Working notes: how the mode margin of a photonic-crystal laser answers to width, outcoupling and feedback

Question. A GaAs-based square-lattice surface emitter works at 940 nm and is 500 µm wide. Radiation loss has to favour the lowest mode over its nearest rival. What happens to that margin if I double the width, double the radiative coupling, or weaken the feedback in steps down to zero? For each change I want the sign and a size from reasoning first, then the number.

1. Model and conventions

I keep one pair of counter-propagating waves along x, uniform along y, and set the coupling to the pair along y to zero. The lattice period is a = λ/n, with n the effective index, so the pair has wavenumbers ±2π/a. The field is

E(x) = R(x) exp(2πix/a) + S(x) exp(−2πix/a),

with time factor exp(−iωt). The envelopes R and S vary slowly over a period. Two real positive constants describe the lattice:

κ: feedback, which turns R into S and back;
h: radiative coupling, by which the sum R + S leaves vertically.

The detuning δ = (ω − ω₀)/v, with v the group velocity, is complex: δ = δ′ − iα. Here α is the amplitude loss per length; the power loss is 2α. A uniform amplitude gain equal to α brings the mode to threshold. The equations are

R′ = iδR + iκS − h(R + S),
−S′ = iδS + iκR − h(R + S).

I assume κ = 500 cm⁻¹, h = 20 cm⁻¹ and n = 3.4. All results below are therefore those of the model. The period is a = 276 nm.

At the two ends I assume lossless reflection with R = S. No power leaves sideways, and α contains radiation loss alone. Any further loss common to all modes cancels in the margin.

2. Dark and bright parts

With A = R − S and B = R + S, adding and subtracting the equations gives

B′ = i(δ − κ)A,
A′ = i(δ + κ + 2ih)B.

For uniform envelopes there are two solutions. The antisymmetric one has B = 0, δ = κ and α = 0. The symmetric one has A = 0, δ = −κ − 2ih and α = 2h. I call them dark and bright.

In the finite device A vanishes at both ends, so A = sin(kx) with k = mπ/L and m = 1, 2, … Eliminating B gives

k² = (δ − κ)(δ + κ + 2ih),

or, solved for δ,

δ = −ih ± √[k² + (κ + ih)²].

The upper sign is the branch that starts at the dark edge. Its loss is

α_m = h − b_m, where b_m = Im √[k² + (κ + ih)²].

With P = k² + κ² − h² this reads

b_m = √{[√(P² + 4κ²h²) − P]/2}.

Which mode is the rival? Write the root as c + ib. Then cb = κh is fixed, while c² − b² = P grows with k. Hence b falls as m rises, and the dark branch loses more at each higher m. The bright branch has α = h + b_m, which is at least h, and the symmetric solution with A = 0 has 2h. So the lowest mode is dark with m = 1, its rival is dark with m = 2, and the margin is

Δ = α₂ − α₁ = b₁ − b₂.

3. Two forms to reason with

The power balance shows where the loss comes from. From the coupled equations,

d(|R|² − |S|²)/dx = 2α(|R|² + |S|²) − 2h|R + S|².

The left side integrates to zero between the closed ends, so

α = 2h ∫|B|²dx / ∫(|A|² + |B|²)dx.

The loss is the bright loss 2h times the bright fraction of the mode. A sine envelope has a slope, and the slope forces some B into the dark mode. Its relative size is k/|δ + κ + 2ih|.

Form I, small k. For k² ≪ κ² + h² I put δ ≈ κ into the denominator. The bright fraction becomes k²/[4(κ² + h²)], and

α_m ≈ hk²/[2(κ² + h²)],
Δ ≈ 3π²h/[2(κ² + h²)L²].

For κ ≫ h this becomes 3π²h/(2κ²L²). The factor 3 is 2² − 1².

Form II, weak h. For h² ≪ κ² + k² I expand the root to first order in h and leave k free:

α_m ≈ h[1 − κ/√(κ² + k²)],
Δ ≈ hF(u), with u = κL/π and F(u) = u/√(u² + 1) − u/√(u² + 4).

Form II says that width and feedback enter through the product κL. Form I says how the margin falls when that product is large.

4. Starting point

For the given width π/L = 62.8 cm⁻¹. The full root gives α₁ = 0.156 cm⁻¹ and α₂ = 0.602 cm⁻¹, hence

Δ = 0.447 cm⁻¹.

Form I gives 0.473 cm⁻¹, which is within a tenth of the full root. I can reason with it near this point.

5. Change one: double the width

Reasoning. A wider device has a flatter envelope. The slope halves, the bright amplitude halves, and the bright fraction falls to a quarter. Both losses shrink, and so does their difference. I predict a margin lower by a factor near 4.

Calculation. At 1 mm the full root gives Δ = 0.117 cm⁻¹. The margin has fallen by a factor 3.83. The sign is as predicted, and the factor is a little below 4 because the m = 2 mode of the original device already bends away from the k² law.

Can weaker feedback repair this? Form II depends on κL, so halving κ should undo the doubling of L. With κ = 250 cm⁻¹ in the doubled device the full root gives Δ = 0.445 cm⁻¹. This agrees with the starting margin to within one per cent.

6. Change two: double the radiative coupling

Back to the original width and feedback. Two effects compete. A larger h makes each bit of bright field cost more, but it also holds the bright part down, through the h² in the denominator of Form I. The derivative of h/(κ² + h²) has the sign of κ² − h². Since h < κ here, the first effect wins. I predict a rise by slightly less than 2.

Calculation. With h = 40 cm⁻¹ the margin is 0.889 cm⁻¹, a factor 1.992 above the start. In the small-k form the same step would lower the margin if h already exceeded κ.

7. Change three: cut the feedback to one fifth

Reasoning. Feedback keeps the dark and bright edges apart in frequency. With less of it, the slope of the envelope mixes in more bright field, and the m = 2 mode, with the steeper slope, suffers more. The margin must rise at first. How far? The κ⁻² law says about 25 times. But the new feedback, 100 cm⁻¹, is smaller than the wavenumber of the m = 2 mode, 126 cm⁻¹. The condition for Form I has gone, so I take Form II. It gives Δ ≈ 4.48 cm⁻¹.

Calculation. The full root gives Δ = 4.49 cm⁻¹, a factor 10.1 above the start. The sign of the κ⁻² prediction was right, and its size was too large by more than a factor 2. Both losses lie below the κ⁻² law, the m = 2 loss by the larger factor.

8. Change four: cancel the feedback altogether

The tempting prediction is that the margin goes on rising until κ = 0. The algebra says otherwise. At κ = 0 the root is √(k² − h²). If k ≥ h it is real, b_m = 0, and α_m = h.

In the present device h is smaller than π/L, so this holds for every m ≥ 1. All these modes share the loss h, and the margin is zero.

The bright fraction gives the reason. For κ = 0 and k ≥ h the denominator obeys

|δ + 2ih|² = (k² − h²) + h² = k².

So A and B have equal weight in each mode. Half of the bright loss 2h is h, whatever m is. With neither a frequency gap nor enough radiation damping to separate A from B, radiation cannot select a mode.

A rise followed by a fall to zero means there is a best feedback in between. In Form II the condition F′(u) = 0 reads

(u² + 4)^(3/2) = 4(u² + 1)^(3/2).

Taking the power 2/3 and writing q = 4^(1/3), I get u² + q³ = q²(u² + 1), so

u² = (q³ − q²)/(q² − 1) = q²/(q + 1),
u = q/√(q + 1) = 0.987.

F rises below this u and falls above it, since the condition has this single positive solution. The best feedback is therefore close to π/L when h is weak.

Calculation. The rule gives κ = 62.0 cm⁻¹. The full root at this feedback gives Δ = 5.31 cm⁻¹, a factor 11.9 above the start. Searching the full root for its maximum moves the best feedback to 59.3 cm⁻¹, within a tenth of the rule.

The gain in margin has a price. At the κ of the rule the lowest mode itself loses α₁ = 5.77 cm⁻¹, against 0.156 cm⁻¹ at the start. Its threshold gain rises by the difference.

9. The same cancellation in a wider device

Does full cancellation fail at every width? The criterion is k against h. For L > π/h the m = 1 wavenumber is below h, and the root becomes imaginary for that mode. Then b₁ = √(h² − k²) is positive while b₂ is smaller, so the margin is positive. In the model the limiting width is π/h = 1.57 mm.

I take a device ten times as wide as the original, 5 mm. Both lowest wavenumbers are now below h.

Reasoning. With the original κ, Form I predicts a margin a hundred times smaller than its value at the start. With κ = 0 the difference in radiation damping between A and B takes over the task of separating them. I expect cancellation to help strongly here.

Calculation. The original feedback gives Δ = 0.00473 cm⁻¹. Zero feedback gives

Δ = √(h² − π²/L²) − √(h² − 4π²/L²) = 3.43 cm⁻¹.

The same step, κ to zero, thus removes the margin in the narrow device and restores it in the wide one.

The step from the original κ to zero runs from right to left in the plot, which shows Δ from the full root for both widths, with h fixed at 20 cm⁻¹. In the narrow device the margin climbs to a maximum close to the marked weak-h rule and then drops to zero. In the wide device it stays small over most of the range and keeps rising all the way to κ = 0.

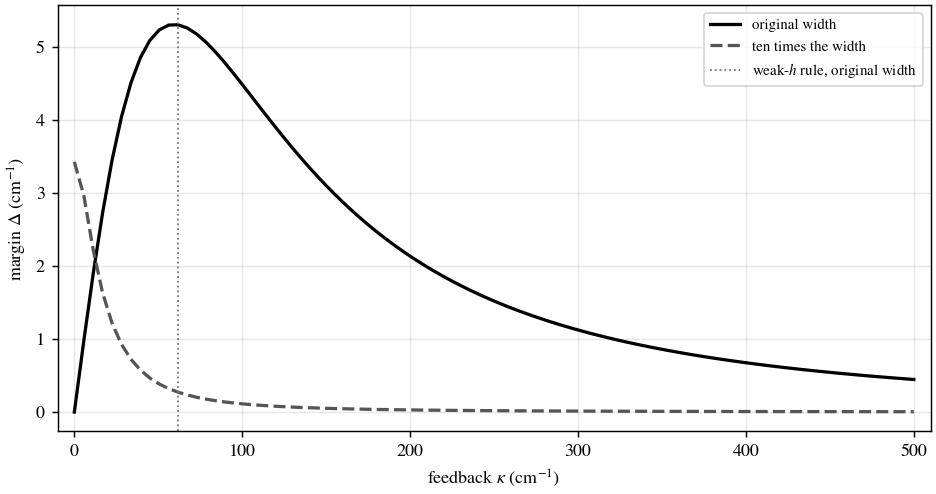

10. Setting the feedback with a double lattice

How would I turn κ down? I split the lattice into two identical sets of holes, each with half of the original permittivity change, and displace them by ±s/2 along x from a common origin. I assume that their permittivity changes add. A Fourier component of order j is then multiplied by cos(πjs/a).

Feedback joins wavenumbers that differ by 4π/a, so it uses j = 2. Radiation removes 2π/a, so it uses j = 1, and the radiated power goes with the square. I neglect the second-order contribution of the j = 1 component to κ. With κ₀ and h₀ for the original single lattice,

κ = κ₀ cos(2πs/a),
h = h₀ cos²(πs/a) = h₀(1 + κ/κ₀)/2.

The feedback vanishes at s = a/4, where h has dropped to half. One change of geometry therefore moves both constants, and I have to include both.

Prediction for the original width. Going from s = 0 towards a/4, the margin should first gain from the smaller κ. At a/4 it must be zero, because h₀/2 is also below π/L. The useful displacement lies short of a quarter period.

Calculation. To reach the κ of the rule I need

s = (a/2π) arccos(κ/κ₀) = 63.6 nm,

while a quarter period is 69.1 nm. At this s the radiative coupling is 11.2 cm⁻¹, and the full root gives Δ = 2.94 cm⁻¹. That is a factor 6.59 above the single lattice. It is less than in section 8, because h has fallen too. A further displacement of 5.47 nm would take the margin to zero.

11. Answers in one place

Margins Δ in cm⁻¹, all from the full root:

Start: 0.447
Width doubled: 0.117 (down)
Width doubled, κ halved: 0.445 (restored)
h doubled: 0.889 (up)
κ cut to one fifth: 4.49 (up)
κ set by the weak-h rule: 5.31 (up)
κ = 0, original width: 0 (lost)
κ = 0, ten times the width: 3.43 (up from 0.00473 at the original κ)
Double lattice short of a quarter period: 2.94 (up)

The rule I carry away: for κ well above both π/L and h, the margin goes as h/(κL)², and lowering κ raises it. For h well below π/L the rise ends near κ = π/L. Cancelling κ completely leaves a margin when L > π/h. These statements rest on closed ends, uniform gain and a single pair of waves.